Washout of a buried step by surface diffusion

1. The result

A straight step of height d on a substrate is overgrown by an epitaxial layer of the same material. Deposition raises the free surface at the rate V₀, while surface diffusion carries atoms from the convex upper edge of the step to its concave foot. In the small-slope model set up in section 2, the height h(x,t) of the free surface obeys

   hₜ = V₀ − K hₓₓₓₓ.   (1)

Here x is the coordinate across the step, t is the time since growth began, and the subscripts x and t denote partial derivatives. The smoothing coefficient K is positive and has the dimension length⁴/time.

If the step is sharp at t = 0, the slope at its centre at a later time is

   s(t) = d Γ(5/4) / [π (Kt)^(1/4)].   (2)

This slope has fallen to a chosen value s_min when the layer on the terraces far from the step has reached the thickness

   H = (V₀/K) [d Γ(5/4) / (π s_min)]⁴.   (3)

We call H the washout thickness. Slopes are pure numbers, the tangent of the angle of inclination. The gamma function is Γ(ν) = ∫₀^∞ z^(ν−1) exp(−z) dz, and Γ(5/4)/π = 0.2885.

Route A (section 4) obtains (2) and (3) by a Fourier transform in space. Route B (section 5) obtains them by a Laplace transform in time on one half of the surface. Both start from the initial-value problem of section 3, and neither uses a result of the other.

2. The model and its equation of motion

Five premises define the model.

P1, geometry. The surface is a continuous, single-valued height h(x,t) that does not vary along the step. The step is isolated, with terraces that extend to x = ±∞. It is centred on x = 0, and the upper terrace lies at x > 0.

P2, deposition. The gas adds solid at a constant net speed V₀ along the surface normal. This speed is independent of position, orientation and curvature.

P3, energy. The solid is unstrained. Its surface free energy per area, γ(θ), is a smooth function of the angle of inclination θ, and the stiffness β = γ + d²γ/dθ² is positive at the terrace orientation θ = 0.

P4, transport. Material moves along the surface by the diffusion of mobile atoms that are in local equilibrium with the solid beneath them, and by no other path. Their number per area n, their diffusion coefficient D and the temperature T are constant in space and time.

P5, small slope. The equation of motion is kept to first order in the slope hₓ and its derivatives.

Under P3 and P4 the chemical potential of a surface atom is given by the Gibbs–Thomson relation in Herring's form,

   μ = μ₀ + Ωβκ,   κ = −hₓₓ / (1 + hₓ²)^(3/2).   (4)

In it μ₀ is the value on a flat terrace and Ω is the volume per atom in the solid. The curvature κ is counted positive on a crest, so an atom on a crest has a higher chemical potential than an atom in a valley.

By the Einstein relation the mobility of the diffusing atoms is D/(k_B T), where k_B is the Boltzmann constant. Let a be the arc length along the profile, increasing with x. The number of atoms that cross unit length of a line parallel to the step in unit time, counted positive towards increasing x, is

   J = −[Dn/(k_B T)] ∂μ/∂a.   (5)

Now take a strip of width dx and unit length along the step. Its surface area is (1 + hₓ²)^(1/2) dx, and by P2 it gains V₀ times this area in volume per unit time. Diffusion removes the volume ΩJₓ dx per unit time. The net gain is hₜ dx, so

   hₜ = V₀ (1 + hₓ²)^(1/2) − ΩJₓ.   (6)

Under P5 the square root becomes 1, ∂/∂a becomes ∂/∂x, κ becomes −hₓₓ, and β takes its value at θ = 0. Equations (4) and (5) then give J = [DnΩβ/(k_B T)] hₓₓₓ. Putting this into (6) gives equation (1), with

   K = DnΩ²β / (k_B T).   (7)

The product Dn has the dimension 1/time and Ω²β/(k_B T) has the dimension length⁴, as (1) requires.

3. The initial-value problem

The sharp step has h = 0 for x < 0 and h = d for x > 0 at t = 0. We remove the uniform growth and measure heights from the middle of the step by writing

   u(x,t) = h(x,t) − V₀t − d/2.

Equation (1) and the initial shape become

   uₜ = −K uₓₓₓₓ,   u(x,0) = u₀(x) = (d/2) sgn x,   (8)

where sgn x is +1 for x > 0 and −1 for x < 0. The growth rate has dropped out. Its remaining role is to convert time into thickness: far from the step the surface is flat, and the layer there is V₀t thick. The central slope is s(t) = uₓ(0,t).

We look for a solution that is smooth for t > 0, tends to ±d/2 as x → ±∞ and has x-derivatives that decay there. We also require that u − u₀ be square-integrable in x and that the integral of its square tend to zero as t → 0.

There is at most one such solution. The difference v of two of them obeys the same equation, and two integrations by parts over the whole line give

   (1/2) d/dt ∫ v² dx = −K ∫ v vₓₓₓₓ dx = −K ∫ (vₓₓ)² dx ≤ 0.   (9)

The integral of v² starts at zero, cannot increase and cannot be negative. Hence v = 0.

4. Route A: Fourier transform in space

The plan is to split the slope into sinusoidal waves, let each wave decay at its own rate, and add them up again.

Step A1. The equation for the slope.

Put p = uₓ. Differentiating (8) with respect to x gives pₜ = −K pₓₓₓₓ. The derivative of a jump of height d is d times the Dirac delta function, so p(x,0) = d δ(x). Unlike the height, the slope vanishes at both ends of the line, and we can transform it with the convention

   P(k,t) = ∫ p(x,t) exp(−ikx) dx,
   p(x,t) = (1/2π) ∫ P(k,t) exp(ikx) dk.   (10)

Both integrals run from −∞ to ∞, and k is the wave number.

Step A2. The decay of each wave.

Integration by parts turns each x-derivative into a factor ik, with no boundary terms because p and its derivatives decay. Since (ik)⁴ = k⁴, the transformed equation is ∂P/∂t = −Kk⁴P. The delta function gives the initial value P(k,0) = d for every k. Therefore

   P(k,t) = d exp(−Kk⁴t).   (11)

A wave of wave number k decays with the time constant 1/(Kk⁴). The component at k = 0 is the integral of the slope, which is the total rise from one terrace to the other, and it keeps the value d. Washout thus spreads the rise over a greater width while the difference in height between the terraces stays the same.

Step A3. The sum over waves.

P is even in k, so the sine part of the inverse transform cancels and the cosine part is twice its integral over positive k:

   p(x,t) = (d/π) ∫₀^∞ cos(kx) exp(−Kk⁴t) dk.   (12)

Define the smoothing length ℓ = (Kt)^(1/4), and substitute y = kℓ and η = x/ℓ. Then

   p(x,t) = (d/ℓ) f(η),   f(η) = (1/π) ∫₀^∞ cos(yη) exp(−y⁴) dy.   (13)

The slope profile has the same shape at every t > 0. Its width grows in proportion to ℓ and its height falls in proportion to 1/ℓ.

Step A4. The central slope.

At η = 0 the cosine is 1. The substitution z = y⁴, for which dy = (1/4) z^(−3/4) dz, gives

   ∫₀^∞ exp(−y⁴) dy = (1/4) ∫₀^∞ z^(−3/4) exp(−z) dz = Γ(1/4)/4 = Γ(5/4),   (14)

where the last equality is the recurrence Γ(ν + 1) = νΓ(ν). So f(0) = Γ(5/4)/π, and s = d f(0)/ℓ is equation (2).

Step A5. The washout thickness.

The slope (2) decreases steadily with time and passes through each positive value once. It equals s_min when ℓ = dΓ(5/4)/(π s_min). Because t = ℓ⁴/K, this happens at the washout time

   t_w = (1/K) [d Γ(5/4) / (π s_min)]⁴.   (15)

The thickness grown by then is H = V₀t_w, which is equation (3).

Step A6. The rest of the profile.

Since |cos(yη)| ≤ 1 and exp(−y⁴) is positive, (13) gives |f(η)| ≤ f(0). The centre is therefore the steepest point of the surface. Once the thickness H has been grown, the magnitude of the slope is at most s_min everywhere.

The slope is even in x, so half of the total rise lies on each side of the centre, and u(0,t) = 0. Integrating (13) outwards from the centre gives

   u(x,t) = d Φ(η),   Φ(η) = (1/π) ∫₀^∞ [sin(yη)/y] exp(−y⁴) dy.   (16)

The function f is the Fourier transform of a smooth, rapidly decreasing function, so f and its derivatives decay faster than any power of η. It follows that Φ is bounded, that it approaches ±1/2 faster than any power, and that ∫ (u − u₀)² dx is a finite constant times d²ℓ. This tends to zero with t, so (16) meets the conditions of section 3.

Numerical evaluation of (13) shows that f changes from positive to negative at η₁ = 3.45. The height has a local maximum there, with Φ(η₁) = 0.552. A ridge thus stands above the upper terrace by 5.2 % of d. Since Φ is odd, a trench of the same depth lies in the lower terrace at η = −η₁. Ridge and trench move outwards in proportion to ℓ and keep their height and depth.

5. Route B: Laplace transform in time on a half line

The plan is to use the symmetry of the step to replace its lower half by two boundary conditions. A Laplace transform in time then leaves an ordinary differential equation in x with constant coefficients.

Step B1. Conditions at the centre.

If u(x,t) solves (8), so does −u(−x,t), because the fourth derivative is unchanged by the reflection and u₀ is odd. By the uniqueness shown with (9), the two are the same function. So u is odd in x. A smooth odd function vanishes at the origin together with its second derivative:

   u(0,t) = 0,   uₓₓ(0,t) = 0   for t > 0.   (17)

The first condition says that the centre of the step rises at the same rate as the terraces. By (4), the second says that the chemical potential at the centre is that of a flat surface. We now need to solve (8) on x > 0, where the initial value is the constant d/2, subject to (17).

Step B2. The transformed equation.

We take u to be bounded and define, for real σ > 0,

   U(x,σ) = ∫₀^∞ u(x,t) exp(−σt) dt.

Integration by parts in t shows that the transform of uₜ is σU − d/2. Taking the x-derivatives outside the integral, we obtain from (8) and (17)

   K Uₓₓₓₓ + σU = d/2,   U(0,σ) = 0,   Uₓₓ(0,σ) = 0.   (18)

The bound on u makes U bounded as x → ∞.

Step B3. The bounded solutions.

The constant d/(2σ) is a particular solution of the differential equation. The homogeneous equation has solutions exp(rx) with r⁴ = −σ/K. Since (1 + i)⁴ = −4, the four roots are

   r = q(1 + i), q(1 − i), q(−1 + i), q(−1 − i),   with q = (σ/K)^(1/4)/√2.

The first two have a positive real part and grow without bound, so their coefficients vanish. The other two combine into the real form

   U = d/(2σ) + exp(−qx) [c₁ cos(qx) + c₂ sin(qx)].   (19)

Step B4. The two constants.

Differentiating (19) twice gives

   Uₓₓ = 2q² exp(−qx) [c₁ sin(qx) − c₂ cos(qx)].

The condition Uₓₓ = 0 at x = 0 requires c₂ = 0. The condition U = 0 at x = 0 then requires c₁ = −d/(2σ). Hence

   U(x,σ) = [d/(2σ)] [1 − exp(−qx) cos(qx)],   (20)

and its derivative is

   Uₓ(x,σ) = [dq/(2σ)] exp(−qx) [cos(qx) + sin(qx)].   (21)

Step B5. The central slope.

The transform S(σ) of the central slope s(t) is the value of (21) at x = 0. With q from step B3,

   S(σ) = dq/(2σ) = d / [2√2 σ^(3/4) K^(1/4)].   (22)

This is a pure power of σ. The substitution z = σt in the definition of the gamma function gives

   ∫₀^∞ t^(−1/4) exp(−σt) dt = Γ(3/4) σ^(−3/4),

so σ^(−3/4) is the transform of t^(−1/4)/Γ(3/4). By Lerch's theorem, two functions that are continuous for t > 0 and have the same Laplace transform are equal. Therefore

   s(t) = d / [2√2 Γ(3/4) (Kt)^(1/4)].   (23)

Step B6. The washout thickness.

Setting (23) equal to s_min, solving for t and multiplying by V₀ gives

   H = (V₀/K) [d / (2√2 Γ(3/4) s_min)]⁴.   (24)

Euler's reflection formula, Γ(ν)Γ(1 − ν) = π/sin(πν) for non-integer ν, gives Γ(1/4)Γ(3/4) = π√2 at ν = 1/4. It follows that

   1/[2√2 Γ(3/4)] = Γ(1/4)/(4π) = Γ(5/4)/π.   (25)

With this identity, (23) is equation (2) and (24) is equation (3).

6. Agreement away from the centre

The two routes also give the same slope at every x > 0. To see this, take the Laplace transform of Route A's slope (12). The double integral over k and t converges absolutely, so by Fubini's theorem the t-integral can be done first. The result is

   (d/2π) ∫ exp(ikx) / (σ + Kk⁴) dk,

taken over the whole k-axis. For x > 0 we close the contour in the upper half plane, which contains simple poles at k = q(1 + i) and k = q(−1 + i). At either pole Kk⁴ = −σ, so the residue of the integrand is exp(ikx)/(4k³K) = −k exp(ikx)/(4σ). The sum of the two residues is

   −[iq/(2σ)] exp(−qx) [cos(qx) + sin(qx)].

Multiplying by 2πi and by d/(2π) reproduces Route B's expression (21).

7. Worked example: a 20 nm step under silane

Consider a model of silicon growing from SiH₄ on Si(001) at 850 °C, that is, T = 1123 K, over a step of height d = 20 nm. The model surface is taken to satisfy P1 to P5, including the smooth γ(θ) of P3 at the (001) orientation. The silane enters through the net growth rate. The following five parameters are assumed round values, so the results below belong to this model and are not measured properties of Si(001).

   Net growth rate: V₀ = 0.3 nm/s
   Volume per atom: Ω = 0.02 nm³
   Surface stiffness: β = 1 J/m²
   Diffusion coefficient of the mobile atoms: D = 10⁻⁵ cm²/s
   Density of the mobile atoms: n = 10¹³ cm⁻²

Equation (7) gives K = 2.58 × 10⁶ nm⁴/s. We choose the target slope s_min = 0.02, an inclination of 1.15°. It is reached when the smoothing length is ℓ = 289 nm. By (15) this takes t_w = 2690 s, and by (3) the washout thickness is H = 806 nm. At that moment the ridge of step A6 lies 996 nm from the centre and stands 1.04 nm above the upper terrace.

The same formulas give the following values for a range of targets.

   s_min = 0.05:  ℓ = 115 nm,  t_w = 68.8 s,  H = 20.6 nm
   s_min = 0.03:  ℓ = 192 nm,  t_w = 531 s,  H = 159 nm
   s_min = 0.02:  ℓ = 289 nm,  t_w = 2690 s,  H = 806 nm
   s_min = 0.01:  ℓ = 577 nm,  t_w = 4.30 × 10⁴ s,  H = 1.29 × 10⁴ nm

Because of the fourth power in (3), halving the target slope multiplies the thickness by 16, and so does doubling the step height. At fixed K the washout time does not depend on V₀, so halving the growth rate halves the thickness needed. The thickness is inversely proportional to K, and hence to the assumed product Dnβ.

The plot below shows the profile (16) of the 20 nm step, with the vertical scale greatly exaggerated, when the central slope s has fallen to 0.05, 0.03 and 0.02, that is, after 20.6 nm, 159 nm and 806 nm of growth with the parameters above. From the first curve to the last the layer becomes 39 times thicker, while the step becomes only 2.5 times wider. The ridge and the trench move outwards but stay 1.04 nm above the upper terrace and below the lower one, respectively.

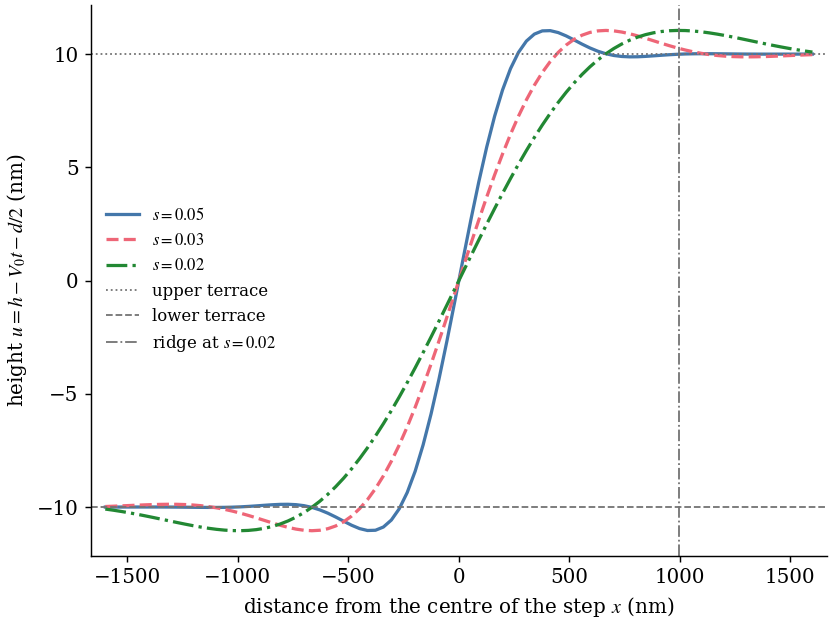

8. What each route assumes

Premises common to both

Both routes rest on P1 to P5. These make the equation linear and make K the same at every point. Both take the step to be sharp and isolated, and both convert time to thickness with a constant V₀. Their agreement checks the solution of (8); the premises that lead to (8) are inputs to both.

P5 discards, among other terms, the part V₀[(1 + hₓ²)^(1/2) − 1] of the deposition term in (6). This part lies between 0 and V₀hₓ²/2. Evaluated on the linear solution, it is at most V₀s(t)²/2 at any point, by step A6. Since s² is proportional to t^(−1/2), its integral from 0 to t_w is 2t_w s_min². The height that the discarded part would deposit at any point is therefore at most H s_min². As a fraction of the step height this is

   ε = H s_min²/d = (V₀/K) [Γ(5/4)/π]⁴ d³/s_min².   (26)

We take ε ≪ 1 as part of P5. It is a condition separate from the smallness of the slope, because ε grows as the target slope is lowered. In the example ε = 0.016 for s_min = 0.02, and ε = 0.064 for s_min = 0.01.

Assumptions of Route A

Route A assumes that the slope and its derivatives decay at both ends of the line, so that (10) applies and no boundary terms arise. It needs K to be independent of x, so that each wave evolves separately. It constructs the solution, and step A6 verifies the decay afterwards. The symmetry of the step is not used to solve the equation, since any initial slope with a Fourier transform can take the place of d δ(x) in step A2.

This freedom lets us reconcile the sharp step with P5. The slope (2) diverges as t → 0, so the sharp step has to be read as a limit, within the linear equation, of steps of finite width. Let the initial slope be d ρ(x), where ρ is even and non-negative, has unit integral and has the second moment ∫ x²ρ dx = w². Its transform is d R(k), with R(k) = ∫ ρ(x) cos(kx) dx, and the central slope becomes

   s_ρ(t) = (d/π) ∫₀^∞ R(k) exp(−Kk⁴t) dk.   (27)

The inequality 1 − z²/2 ≤ cos z ≤ 1 gives 1 − k²w²/2 ≤ R(k) ≤ 1. The substitution used in (14) gives ∫₀^∞ y² exp(−y⁴) dy = Γ(3/4)/4. Inserting the two bounds on R into (27) and dividing by (2), we find

   0 ≤ 1 − s_ρ/s ≤ [Γ(3/4)/(8Γ(5/4))] (w/ℓ)².   (28)

The coefficient in square brackets is 0.169. Equation (2) thus holds for any such step once ℓ ≫ w.

For a Gaussian ρ, R(k) = exp(−k²w²/2) is positive, and the argument of step A6 bounds the slope at all places and times by its initial central value d/[w√(2π)]. With an assumed width w = 80 nm in the example, that value is 0.10. At the washout time for s_min = 0.02, the central slope (27) lies 1.28 % below (2), within the bound of 1.30 % set by (28).

Route A also does not need K to be constant in time. If the constancy in time in P4 is dropped, the equation of step A2 integrates to (11) with Kt replaced by the integral of K over the elapsed time. Steps A3 and A4 then hold with ℓ⁴ = ∫₀ᵗ K(t′) dt′. Washout occurs when this integral reaches [dΓ(5/4)/(π s_min)]⁴, and the thickness is V₀ times the time at which it does.

Assumptions of Route B

Route B assumes that the initial step is odd about its centre and that the solution is unique, because these two facts supply the boundary conditions (17). It uses the sharpness of the step to make the right-hand side of (18) a constant. It needs K to be independent of x, so that the solutions of (18) are exponentials. It also needs K to be independent of t, so that the transform of K uₓₓₓₓ is K Uₓₓₓₓ.

Route B takes for granted that a bounded solution exists, that its x-derivatives can be exchanged with the time integral, and that s(t) is continuous for t > 0, as Lerch's theorem requires. Far from the step it uses the boundedness of U to discard the two growing roots. It reaches the central slope from the inverse transform of a single power of σ, without finding the profile u(x,t). On Route B, therefore, H is the thickness at which the slope at the centre equals s_min; the statement that no other point is steeper comes from step A6 of Route A.